\section*{Residual strain of an annealed misfit layer: what changes when the dislocations interact}

Given enough gliding threading dislocations, enough time and no pinning or blocking, an anneal relaxes a strained layer until a further length of misfit dislocation costs as much energy as it releases. The Matthews--Blakeslee force balance takes that cost to be the energy of one line lying alone beneath the surface. We drop this assumption, derive the shift of the residual strain for a regular grid of interacting lines, and evaluate it for a model of Ge$_{0.92}$Sn$_{0.08}$ on Ge, 200~nm thick.

\subsection*{Model and conventions}

The layer occupies $0<z<h$ on a semi-infinite substrate, and its top surface is flat and free of traction. Layer and substrate are linear isotropic solids with the same shear modulus $\mu$ and Poisson ratio $\nu$. The anneal leaves thickness and composition unchanged. The magnitude of the misfit strain is $f$, and $\varepsilon$ is the mean in-plane elastic strain left in the layer, counted positive in the sense of the misfit. An equal biaxial strain $\varepsilon$ carries the stress $M\varepsilon$ and the energy $Mh\varepsilon^2$ per unit area, where $M=2\mu(1+\nu)/(1-\nu)$.

Misfit dislocations are straight lines in the interface. For a line along $y$, the Burgers vector of length $b$ has a component $b_x=b\cos\lambda$ that relieves the misfit, a screw component $b_y=b\cos\beta$, and a component $b_z$ normal to the interface. With $\mu_x=\mu_z=\mu/(1-\nu)$ and $\mu_y=\mu$, we define the energy factors
\begin{equation}
K_j=\frac{\mu_j b_j^2}{4\pi},\qquad
K=K_x+K_y+K_z=\frac{\mu b^2(1-\nu\cos^2\beta)}{4\pi(1-\nu)} .
\end{equation}

\subsection*{Where the assumption enters}

A threading segment that advances by unit length leaves a unit length of misfit line behind it. The mean stress does the work $M\varepsilon h b_x$, which is the misfit force. The opposing line tension is the energy per unit length of an isolated line,
\begin{equation}
W_\infty=K\left[\ln\frac{h}{b}+1\right].
\label{eq:iso}
\end{equation}
The logarithm comes from the $1/r$ stress field, cut off by the free surface at a distance of order $h$. The added 1 is the convention we adopt for the core energy. Equating force and tension gives
\begin{equation}
\varepsilon_0=A\left[\ln\frac{h}{b}+1\right],\qquad
A=\frac{K}{Mhb_x}=\frac{b\,(1-\nu\cos^2\beta)}{8\pi(1+\nu)\,h\cos\lambda}.
\label{eq:mb}
\end{equation}
For $f>\varepsilon_0$ the net force drives relaxation while $\varepsilon>\varepsilon_0$ and reverses below that value. Within this picture $\varepsilon_0$ is the lowest strain that glide can reach at thickness $h$.

The assumption enters with Eq.~\eqref{eq:iso}. Relaxation takes many lines: two perpendicular families, each of spacing $p$, leave the strain
\begin{equation}
\varepsilon=f-\frac{b_x}{p}.
\label{eq:mean}
\end{equation}
The force balance lets these lines lower the mean stress, but charges each of them the energy it would have with no neighbours. To remove the assumption we need the line energy as a function of spacing. We measure the crowding of the lines by
\begin{equation}
s=\frac{4\pi h}{p},
\end{equation}
so that isolated lines correspond to $s\to0$.

\subsection*{The energy of a grid of lines}

Let the lines be evenly spaced, with one Burgers vector per family. Across the interface, the family along $y$ produces a displacement jump shaped like a staircase in $x$. Each component of the jump is a ramp plus a sawtooth:
\begin{equation}
\Delta u_j=\frac{b_jx}{p}+\sum_{n=1}^{\infty}\frac{b_j}{\pi n}\sin k_nx,\qquad k_n=\frac{2\pi n}{p}.
\label{eq:stair}
\end{equation}
The ramp in $\Delta u_x$ gives Eq.~\eqref{eq:mean}, and the ramp in $\Delta u_z$ tilts the layer without straining it. We choose the screw components of the two families so that their mean shears cancel and leave a rigid twist. The ramps then store the energy $Mh\varepsilon^2$.

Products of different Fourier components average to zero over the interface. There is therefore no cross energy between ramps and sawteeth, between different harmonics, or between the sawteeth of the two families. The energy per unit area is
\begin{equation}
E=Mh\left(f-\frac{b_x}{p}\right)^2+\frac{2W}{p},
\label{eq:E}
\end{equation}
where $W$ is the sawtooth energy per unit length of line. We find it one harmonic at a time.

In an infinite solid, a dislocation exerts on the plane $z=0$ a traction of magnitude $\mu_jb_j/(2\pi |x|)$ along $j$, odd in $x$. Superposing such fields for a jump $a\sin kx$ gives the restoring traction $\tfrac12\mu_jka\sin kx$. To make the plane $z=h$ free, we add the field of a half-space loaded with the opposite of the traction found there.

For the screw component, the traction decays by $\mathrm{e}^{-t}$ on the way up, with $t=kh$. The cancelling field decays by the same factor on the way down. The interface traction is thus multiplied by $1-\mathrm{e}^{-2t}$.

For the edge components, write $\sigma_{xz}=\tau\sin kx$ and $\sigma_{zz}=\sigma\cos kx$; shifting the origin by a quarter wavelength covers the other phase. The Airy stress function that decays upward from interface values $\tau_0$ and $\sigma_0$ is
\begin{equation}
\chi=\frac{(\tau_0-\sigma_0)kz-\sigma_0}{k^2}\,\mathrm{e}^{-kz}\cos kx .
\end{equation}
With $\sigma_{zz}=\partial_x^2\chi$ and $\sigma_{xz}=-\partial_x\partial_z\chi$, the amplitudes at $z=h$ are
\begin{equation}
\begin{pmatrix}\tau\\ \sigma\end{pmatrix}=P\begin{pmatrix}\tau_0\\ \sigma_0\end{pmatrix},\qquad
P=\mathrm{e}^{-t}\begin{pmatrix}1-t&t\\ -t&1+t\end{pmatrix}.
\end{equation}
Reflecting $z$ reverses the sign of $\tau$, so the downward journey is described by the transpose $P^{T}$. The interface traction is multiplied by $1-P^{T}P$. Its off-diagonal entries give tractions a quarter wavelength out of phase with the jumps in Eq.~\eqref{eq:stair}, and these do no work. The diagonal entries and the screw result supply three surface factors:
\begin{equation}
\begin{aligned}
g_x&=1-\mathrm{e}^{-2t}(1-2t+2t^2),\\
g_y&=1-\mathrm{e}^{-2t},\\
g_z&=1-\mathrm{e}^{-2t}(1+2t+2t^2).
\end{aligned}
\end{equation}

The energy per unit area of a harmonic is half the mean product of restoring traction and jump, $\mu_jka^2g_j/8$. Inserting the amplitudes $a=b_j/(\pi n)$ and multiplying by $p$ gives
\begin{equation}
W=\sum_{n=1}^{\infty}\frac{\mathrm{e}^{-k_nr_0}}{n}\sum_jK_j\,g_j(k_nh).
\end{equation}
The weight $\mathrm{e}^{-k_nr_0}$ is our model of the core: it removes wavelengths shorter than about a core length $r_0$. We take $r_0\ll h$ and $u=2\pi r_0/p\ll1$. The leading 1 of each $g_j$ then contributes the sum
\begin{equation}
\sum_{n=1}^{\infty}\frac{\mathrm{e}^{-nu}}{n}=-\ln(1-\mathrm{e}^{-u})=-\ln u+\frac{u}{2}+\dots,
\label{eq:core}
\end{equation}
of which we keep $-\ln u=\ln[2h/(r_0s)]$. In the remaining terms we set the weight to 1. Since $2k_nh=ns$, they are logarithmic and geometric series in $\mathrm{e}^{-s}$, and their sum gives
\begin{equation}
W=K\left[\ln\frac{2h}{r_0}+c+D(s)\right],\qquad c=\frac{K_x-3K_z}{2K},
\end{equation}
\begin{equation}
D(s)=\ln\frac{1-\mathrm{e}^{-s}}{s}-c+\frac{K_x-K_z}{K}\,\frac{s}{\mathrm{e}^{s}-1}-\frac{K_x+K_z}{K}\,\frac{s^2}{8\sinh^2(s/2)} .
\label{eq:D}
\end{equation}
The constant $c$ has been separated so that $D\to0$ as $s\to0$. In that limit $W$ must equal Eq.~\eqref{eq:iso}, which fixes $r_0=2b\,\mathrm{e}^{c-1}$. Hence $W=W_\infty+KD(s)$. The grid and the isolated line have the same core, and the interaction brings in no new parameter.

\subsection*{The correction to the residual strain}

At equilibrium, Eq.~\eqref{eq:E} is stationary with respect to the line density $1/p$, which is proportional to $s$. This gives $Mhb_x\varepsilon=\mathrm{d}(sW)/\mathrm{d}s$. The derivative replaces the line tension, because a new line also changes the energy of the lines already present. Dividing by $Mhb_x$,
\begin{equation}
\varepsilon=\varepsilon_0+A\,\Phi(s),\qquad
\Phi(s)=\frac{\mathrm{d}(sD)}{\mathrm{d}s},\qquad
s=\frac{4\pi h\,(f-\varepsilon)}{b_x}.
\label{eq:full}
\end{equation}
Setting $D=0$ recovers Eq.~\eqref{eq:mb}. Expanding Eq.~\eqref{eq:D} to first order for sparse lines, and dropping the terms that carry $\mathrm{e}^{-s}$ for dense lines, we obtain
\begin{equation}
\Phi\simeq
\begin{cases}
-\dfrac{2K_x+K_y}{K}\,s, & s\ll1,\\[2ex]
-(\ln s+1+c), & s\gg1 .
\end{cases}
\label{eq:limits}
\end{equation}
In both limits the interaction lowers the cost of a line.

The first correction follows by evaluating $\Phi$ at the spacing that the uncorrected balance predicts, $p_0=b_x/(f-\varepsilon_0)$. For a dense grid it is
\begin{equation}
\boxed{\;\Delta\varepsilon_1=-A\left[\ln\frac{4\pi h}{p_0}+1+c\right].\;}
\label{eq:first}
\end{equation}
Since $\Phi'=-1/s$ in this limit, a second iteration adds about $\Delta\varepsilon_1\,A/(f-\varepsilon_0)$. The iteration is therefore governed by the ratio $A/(f-\varepsilon_0)$, and it can converge quickly even when $\Delta\varepsilon_1$ is comparable with $\varepsilon_0$. The second derivative of $E$ with respect to $1/p$ is $2Mhb_x^2[1-A/(f-\varepsilon)]$, so the stationary point is a minimum when $f-\varepsilon>A$.

Combining Eq.~\eqref{eq:mb} with the dense limit shows what has changed:
\begin{equation}
\varepsilon=A\left[\ln\frac{p}{4\pi b}-c\right].
\label{eq:dense}
\end{equation}
The spacing has replaced the thickness inside the logarithm. The longest harmonic of the sawtooth decays over the distance $p/2\pi$, so in a dense grid the neighbours cut off the field of a line before it reaches the surface. The residual strain now depends on the misfit, which was absent from Eq.~\eqref{eq:mb}: doubling the relaxed strain $f-\varepsilon$ halves $p$ and lowers $\varepsilon$ by $A\ln2$.

\subsection*{Size of the correction for germanium-tin on germanium}

We represent the Ge$_{0.92}$Sn$_{0.08}$ layer by an assumed compressive misfit $f=1.2\,\%$ and an assumed Burgers vector length $b=0.40$~nm. The lines are assumed to be $60^\circ$ dislocations in a (001) interface, with $\cos\beta=\cos\lambda=1/2$ and $b_z^2=b^2/2$. The results below belong to this model.

Both solids are given the elasticity of germanium. The compiled values (R{\aa}sander 2015) are $C_{11}=129$~GPa, $C_{12}=48$~GPa and $C_{44}=67$~GPa. We reduce them to an isotropic solid by the Voigt average,
\begin{equation}
\nu=\frac{C_{11}+4C_{12}-2C_{44}}{2\,(2C_{11}+3C_{12}+C_{44})}=0.199 .
\end{equation}
The shear modulus cancels from the strain. For this geometry $c=-5/[2(4-\nu)]=-0.658$, and $r_0=0.152$~nm.

At $h=200$~nm the strain scale is $A$ = 0.0126\,\% and $\ln(h/b)+1=7.21$. The uncorrected balance gives $\varepsilon_0$ = 0.0910\,\% and $p_0=18.0$~nm. The layer is thus 11.1 times as thick as its lines are far apart, and $s=139$. The dense limit applies, and Eq.~\eqref{eq:first} gives
\begin{equation}
\Delta\varepsilon_1=-5.28\,A=-0.73\,\varepsilon_0 .
\end{equation}
The table compares the successive estimates. Its last row is the self-consistent solution of Eq.~\eqref{eq:full} with all terms of Eq.~\eqref{eq:D}.

\begin{center}
\begin{tabular}{lccc}
\hline
Estimate & $\varepsilon$ (\%) & $p$ (nm) & $1-\varepsilon/f$ (\%)\\
\hline
Isolated lines & 0.0910 & 18.0 & 92.4\\
First correction & 0.0244 & 17.0 & 98.0\\
Self-consistent grid & 0.0237 & 17.0 & 98.0\\
\hline
\end{tabular}
\end{center}

The iteration parameter $A/(f-\varepsilon_0)$ is 0.011, and the first correction accounts for 98.9\,\% of the whole shift. The isolated-line formula overestimates the equilibrium strain of the grid, and with it the mean stress, by a factor of 3.8. The line density rises by just 6.1\,\%, because most of the misfit is already relieved in either estimate.

The step from the isolated-line balance, Eq.~\eqref{eq:mb}, to the self-consistent grid, Eq.~\eqref{eq:full}, is plotted against thickness at fixed $f=1.2\,\%$, $b=0.40$~nm and $\nu=0.199$. The ratio of the two strains grows with $h$, because $\varepsilon_0$ keeps the factor $\ln(h/b)+1$, while the strain of the grid falls almost as $1/h$ once the spacing in Eq.~\eqref{eq:dense} has settled near $b_x/f$. The first correction, Eq.~\eqref{eq:first}, follows the self-consistent curve closely in thick layers and fails in the thinnest ones, where the grid is not dense and $A/(f-\varepsilon_0)$ is not small.

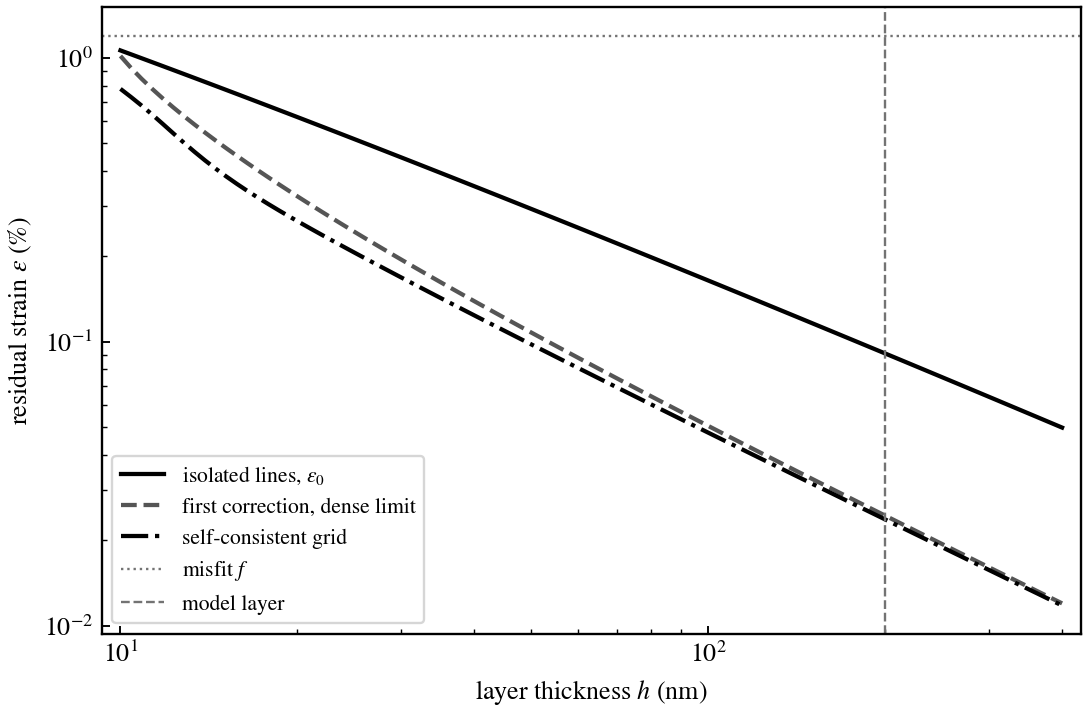

The core affects these figures in two ways. First, the term $u/2$ dropped from Eq.~\eqref{eq:core} would add $Au$ to the strain, which is 3.0\,\% of the self-consistent value. Second, replacing the 1 in Eq.~\eqref{eq:iso} by $1+\delta$ adds $A\delta$ to both the uncorrected and the corrected strain at fixed spacing, and leaves their difference unchanged. One unit of $\delta$ is 14\,\% of $\varepsilon_0$ but 53\,\% of the corrected strain. The corrected strain is therefore more sensitive, in relative terms, to the core convention.

\subsection*{What the anneal must allow}

Equation~\eqref{eq:full} presumes that the lines stay evenly spaced as their number grows. Suppose instead that the grid is frozen and that one threading segment lays a new line midway between two old ones. That line costs its own energy $W_\infty$ plus its interaction with the sawtooth field of the parallel family. The sawtooth field of the crossing family averages to zero along its path.

The interaction follows from $W$ as a function of spacing. Two interleaved families of spacing $p$ form one family of spacing $p/2$, so the interaction energy per added line is $2[W(p/2)-W(p)]$. For a dense grid this equals $-2K\ln2$. The force on the segment, averaged along its path, then vanishes at
\begin{equation}
\varepsilon_{\mathrm{fix}}=\varepsilon_0-2A\ln2 ,
\end{equation}
which is 0.0735\,\% in the model layer, or 19\,\% below $\varepsilon_0$. The rest of the shift in Eq.~\eqref{eq:first} is the energy released when the lines return to even spacing after the insertion.

For an isotropic, flat layer of fixed composition with a dense regular grid, $\varepsilon_0$ is thus no longer a lower limit. The path-averaged force on a single segment running midway between fixed lines is positive for $\varepsilon>\varepsilon_{\mathrm{fix}}$. An anneal that also lets the lines reach the number and even spacing of least energy takes the model layer from the misfit of 1.2\,\% to a residual strain of 0.0237\,\%.